# Change of ring parameter caused by deprotection

## 1. Definitions and conventions

**Ring parameter.** For a film of mass $M$ containing ring carbon of mass $C$,

$$r=\frac{C}{M}.$$

Counting rules:

- A carbon atom counts if it is a member of an aromatic ring or of a small alicyclic or heterocyclic ring.
- An atom shared by two fused rings counts once.
- Hydrogen and oxygen do not count in $C$, even when oxygen is a ring member. They do count in $M$.
- In a calixarene, the carbon atoms that bridge the aromatic units close a macrocycle. The macrocycle is not a small ring, so the bridge atoms do not count. Section 8 derives what changes if they do.

**Removable fragment.** A protected phenol is written ArO–G, with G the acetal-forming group. Deprotection turns it into ArOH. The film loses G and keeps one hydrogen atom in its place. The net loss per site is therefore

$$m=m_{\mathrm G}-m_{\mathrm H}.$$

"Removable groups" means these net fragments, of mass $m$ each.

**The same $m$ holds for two routes.**

- Elimination: ArO–G $\to$ ArOH + (G−H). The departing molecule has mass $m_{\mathrm G}-m_{\mathrm H}$.
- Hydrolysis: ArO–G + H$_2$O $\to$ ArOH + G–OH. The departing matter has mass $m_{\mathrm G}+m_{\mathrm O}+m_{\mathrm H}$, whether it leaves as G–OH or as pieces of it. The water brings in $2m_{\mathrm H}+m_{\mathrm O}$ from outside. The difference is again $m_{\mathrm G}-m_{\mathrm H}$.

**Symbols.** All mass fractions refer to the film before deprotection, of mass $M_0$.

| Symbol | Meaning |
|---|---|
| $r_0$ | initial mass fraction of ring carbon |
| $w$ | initial mass fraction of removable fragments |
| $q$ | ring-carbon mass per unit mass of removable fragment |
| $f$ | fraction of the fragments removed |
| $r$ | ring parameter after deprotection |

## 2. Premises

1. $0<w<1$ and $0\le f\le 1$. Hence $fw<1$, and some film remains.
2. All removable fragments have the same composition, so one value of $q$ describes them.
3. Everything split off leaves the film. Water consumed by hydrolysis comes from outside and is not part of $M_0$.
4. In the matter that stays, no ring is formed or destroyed.
5. No other mass enters or leaves.

Masses of parts cannot be negative, and the ring carbon of a part cannot exceed the mass of that part. For the fragments and for the remaining core this means

$$0\le q\le 1,\qquad 0\le r_0-wq\le 1-w. \tag{1}$$

## 3. Derivation

**Step 1: total mass.** The fragments initially have mass $wM_0$. A fraction $f$ of them leaves, so the loss is $fwM_0$. By premises 3 and 5,

$$M=M_0-fwM_0=M_0(1-fw). \tag{2}$$

**Step 2: ring carbon.** The initial ring carbon is $r_0M_0$. The departing mass $fwM_0$ carries ring carbon $q\cdot fwM_0$, by premise 2. By premise 4 no other ring carbon changes:

$$C=r_0M_0-fwqM_0=M_0(r_0-fwq). \tag{3}$$

**Step 3: ratio.** Divide (3) by (2). The factor $M_0$ cancels, and the denominator is positive by premise 1:

$$\boxed{\,r=\frac{r_0-fwq}{1-fw}\,} \tag{4}$$

**Step 4: change.** Subtract $r_0$ over the common denominator:

$$r-r_0=\frac{r_0-fwq-r_0(1-fw)}{1-fw}=\frac{r_0-fwq-r_0+fwr_0}{1-fw}.$$

The terms $r_0$ and $-r_0$ cancel:

$$\boxed{\,r-r_0=\frac{fw\,(r_0-q)}{1-fw}\,} \tag{5}$$

**Step 5: sign.** Let $f>0$. Then $fw>0$ and $1-fw>0$, so the prefactor $fw/(1-fw)$ is positive. The sign of $r-r_0$ is the sign of $r_0-q$:

- $q<r_0$: deprotection raises the ring parameter.
- $q=r_0$: deprotection leaves it unchanged.
- $q>r_0$: deprotection lowers it.

The three cases exclude one another and cover all values of $q$. Hence, for $f>0$, deprotection raises $r$ **if and only if** $q<r_0$. For $f=0$ nothing is removed and $r=r_0$.

**Step 6: the result is a possible mass fraction.** The numerator of (4) is smallest at $f=1$, where it equals $r_0-wq\ge 0$ by (1). So $r\ge 0$. For the upper bound, subtract the numerator from the denominator and regroup:

$$1-fw-r_0+fwq=\big[(1-w)-(r_0-wq)\big]+(1-f)\,w\,(1-q).$$

Both terms on the right are non-negative by (1). So $r\le 1$.

## 4. Reading the result

**Weighted mean.** Multiply (4) by $1-fw$ and rearrange:

$$r_0=fw\,q+(1-fw)\,r. \tag{6}$$

The initial film is a mixture of the part that leaves (weight $fw$, ring content $q$) and the part that stays (weight $1-fw$, ring content $r$). A mean with positive weights lies between its two entries. If the departing part lies below the mean, the remaining part lies above it. This is the criterion without algebra.

**Distance from $q$.** Subtract $q$ from (4):

$$r-q=\frac{r_0-fwq-q+fwq}{1-fw}=\frac{r_0-q}{1-fw}. \tag{7}$$

Deprotection stretches the distance between the ring parameter and $q$ by the factor $1/(1-fw)$. The sign of the distance never changes.

**Full deprotection.** At $f=1$ the bare core remains:

$$r_{\mathrm c}=\frac{r_0-wq}{1-w}. \tag{8}$$

Equation (7) at $f=1$ reads $r_{\mathrm c}-q=(r_0-q)/(1-w)$. Since $1-w>0$,

$$q<r_0\iff q<r_{\mathrm c}.$$

The criterion can therefore be checked with the core and the fragment separately. The degree of protection is not needed for the sign.

**Acyclic groups.** If the fragment contains no ring, $q=0$ and

$$r=\frac{r_0}{1-fw}.$$

For $r_0>0$ and $f>0$ the ring parameter rises. The ring carbon stays constant while the mass falls.

## 5. Dependence on the extent of deprotection

Differentiate (4) with respect to $f$ by the quotient rule:

$$\frac{dr}{df}=\frac{-wq(1-fw)+w(r_0-fwq)}{(1-fw)^2}.$$

In the numerator $+fw^2q$ and $-fw^2q$ cancel:

$$\frac{dr}{df}=\frac{w\,(r_0-q)}{(1-fw)^2}. \tag{9}$$

The sign does not depend on $f$. So $r$ moves monotonically from $r_0$ to $r_{\mathrm c}$, or stays constant if $q=r_0$.

A second differentiation gives

$$\frac{d^2r}{df^2}=\frac{2w^2(r_0-q)}{(1-fw)^3}. \tag{10}$$

For $q<r_0$ the curve rises and is convex. For $q>r_0$ it falls and is concave. In both cases its steepness grows with $f$.

**Linear estimate.** The tangent at $f=0$ gives a change $fw(r_0-q)$. Subtract it from (5):

$$\frac{fw(r_0-q)}{1-fw}-fw(r_0-q)=\frac{(fw)^2(r_0-q)}{1-fw}.$$

This remainder has the same sign as the change itself, so the tangent underestimates the magnitude of the change. Relative to the full change (5), the shortfall is $fw$.

## 6. Extent of deprotection from the ring parameter

Let $q\ne r_0$. Multiply (4) by its denominator:

$$r-fwr=r_0-fwq\quad\Rightarrow\quad r-r_0=fw(r-q).$$

By (7), $r-q\neq 0$, so division is allowed:

$$f=\frac{r-r_0}{w\,(r-q)}. \tag{11}$$

The sensitivity is the reciprocal of (9):

$$\frac{df}{dr}=\frac{(1-fw)^2}{w(r_0-q)}.$$

Its magnitude grows without bound as $q\to r_0$ at fixed $f$ and $w$. At $q=r_0$ the ring parameter carries no information about $f$.

## 7. Removal in stages and uneven removal

**Two stages.** A first step removes the fraction $f$ of the fragments. A second step, for example a bake after development, removes the fraction $g$ of those still present. Let $f<1$.

After the first step the film has mass $M_0(1-fw)$ and fragments of mass $M_0w(1-f)$. The new fragment fraction is

$$w_1=\frac{w(1-f)}{1-fw}.$$

Apply (4) again, with $r$ in place of $r_0$ and $w_1$ in place of $w$:

$$r_2=\frac{r-gw_1q}{1-gw_1}.$$

Multiply numerator and denominator by $1-fw$:

$$r_2=\frac{r_0-fwq-g(1-f)wq}{1-fw-g(1-f)w}=\frac{r_0-f_{\mathrm t}wq}{1-f_{\mathrm t}w},\qquad f_{\mathrm t}=f+g(1-f).$$

This is (4) with the total fraction removed. The final ring parameter depends on the total removed, not on its division into steps.

**Uneven removal.** Let $N$ molecules start with equal mass and equal composition, and let molecule $j$ lose the fraction $f_j$. Film values follow from summed masses:

$$r=\frac{\sum_j(r_0-f_jwq)}{\sum_j(1-f_jw)}=\frac{r_0-\bar f wq}{1-\bar f w},\qquad \bar f=\frac1N\sum_j f_j .$$

The mean extent $\bar f$ fixes the film value. The number average of the single-molecule ring parameters is a different quantity. For $q<r_0$, convexity (10) and Jensen's inequality make that average at least as large as the film value. For $q>r_0$ the inequality is reversed.

## 8. Changed premises

**Several kinds of group.** Let kind $k$ have values $w_k$, $q_k$, $f_k$. Mass losses and ring-carbon losses add. Define

$$W=\sum_k f_kw_k,\qquad Q=\frac1W\sum_k f_kw_kq_k .$$

With $0<W<1$, steps 1 to 5 carry over with $fw\to W$ and $q\to Q$. The ring parameter rises if and only if the mass-weighted mean $Q$ of the departing matter is below $r_0$.

**By-product partly retained, rings intact.** Let a fraction $v$ of the split-off matter escape, with $0<v\le1$. Let the rest stay with the composition and rings of the net fragment. Then both losses are multiplied by $v$, which amounts to $f\to fv$ in (4). The criterion $q<r_0$ is unchanged.

**By-product partly retained, rings opened.** Let the retained part instead isomerise to an open chain, without uptake of mass. All the ring carbon of the split-off matter is then lost, but only the fraction $v$ of its mass:

$$r=\frac{r_0-fwq}{1-fvw},\qquad r-r_0=\frac{fw\,(vr_0-q)}{1-fvw}. \tag{12}$$

The criterion becomes $q<vr_0$. Premise 3 is thus needed for the threshold $r_0$ when the group contains a ring that opens.

**Bridge atoms counted.** Suppose the macrocycle is counted as a ring. The bridge carbons, of mass fraction $\delta$ in the initial film, then enter $C$. They belong to the core, so $q$ and $w$ keep their values and $r_0\to r_0+\delta$. Equation (4) gives

$$r\to r+\frac{\delta}{1-fw}.$$

The threshold moves up to $r_0+\delta$. A fragment with $r_0<q<r_0+\delta$ lowers the ring parameter under one convention and raises it under the other. The convention has to be fixed before values are compared.

## 9. Numerical illustration: acetal-protected calixarene glass

**Model film.** The film consists of one calixarene, without additives or residual solvent.

- Core: four resorcinol units joined by four CH(CH$_3$) bridges. Each unit with its bridge is C$_8$H$_8$O$_2$, so the core is C$_{32}$H$_{32}$O$_8$ with eight phenolic OH groups.
- Ring carbon of the core: $4\times6=24$ atoms.
- Protection: 5 of the eight OH groups per molecule carry an acetal.
- Extent of deprotection: $f=$ 0.8.
- Atomic masses: C 12.011 amu, H 1.008 amu, O 15.999 amu.

Two acetals are compared on the same core:

- **Acyclic:** 1-ethoxyethyl, G = C$_4$H$_9$O. The net fragment is C$_4$H$_8$O, with no ring carbon.
- **Cyclic:** tetrahydropyran-2-yl, G = C$_5$H$_9$O. The net fragment is C$_5$H$_8$O, with five ring carbons.

**Masses.** The core has mass 544.60 amu. The net fragments have masses 72.11 amu (acyclic) and 84.12 amu (cyclic). The protected molecules have masses 905.13 amu and 965.19 amu.

**Inputs of (4).** With $n$ protected sites, fragment mass $m$ and $p$ ring carbons per fragment,

$$w=\frac{nm}{M_0},\qquad q=\frac{p\,m_{\mathrm C}}{m},\qquad r_0=\frac{(24+np)\,m_{\mathrm C}}{M_0}.$$

Here $M_0$ is the mass of one protected molecule; the ratios are the same for the film.

| Quantity | Acyclic acetal | Cyclic acetal |
|---|---|---|
| $w$ | 0.398 | 0.436 |
| $q$ | 0 | 0.714 |
| $r_0$ | 0.318 | 0.610 |
| $fw$ | 0.319 | 0.349 |
| $r$ from (4) | 0.467 | 0.554 |
| $r-r_0$ | 0.149 | −0.0558 |

**Signs.** The acyclic fragment has $q<r_0$, and the ring parameter rises. The cyclic fragment has $q>r_0$, and it falls. Both films approach the same core value $r_{\mathrm c}=$ 0.529 at full deprotection, the first from below and the second from above.

The ring parameter rises for the acyclic acetal and falls for the cyclic one, each more steeply as $f$ grows, until the two curves meet at the core value at $f=1$. The curves show $r$ from (4) against the extent of deprotection $f$, with 5 of the eight OH groups initially protected in both films.

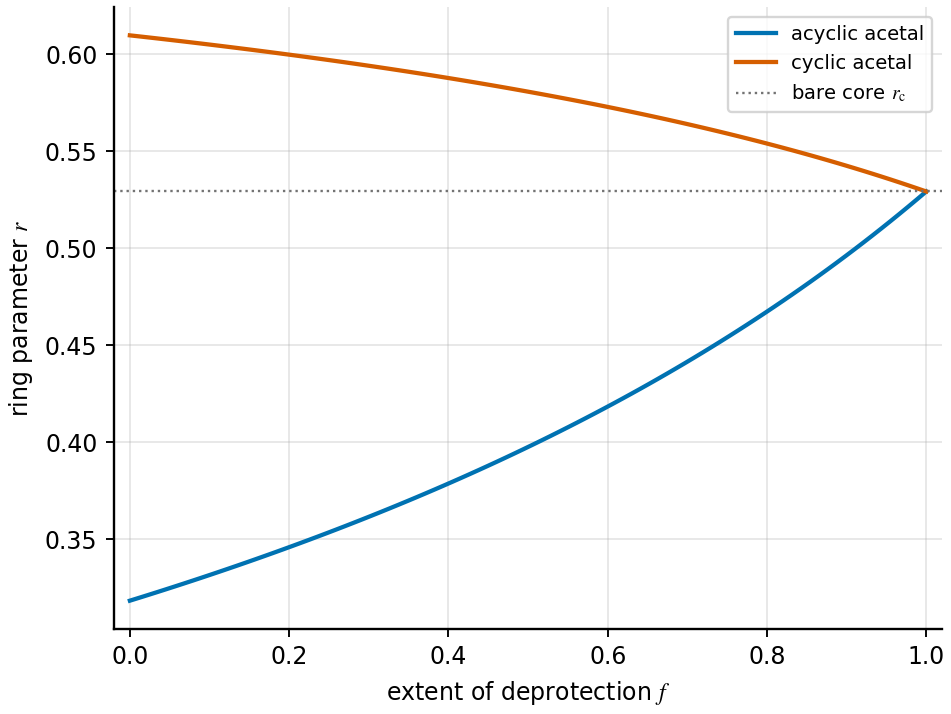

**Check by counting atoms.** At this extent, one acetal per molecule remains on average. The mean formulas are C$_{36}$H$_{40}$O$_9$ with 24 ring carbons (acyclic) and C$_{37}$H$_{40}$O$_9$ with 29 ring carbons (cyclic). Dividing ring-carbon mass by molecular mass gives 0.467 and 0.554, in agreement with (4).

**Bridge convention.** If the four bridge carbons in the macrocycle are counted, the cyclic case starts at 0.660 and ends at 0.630. The value of $q$ still exceeds the initial ring parameter, so the ring parameter still falls.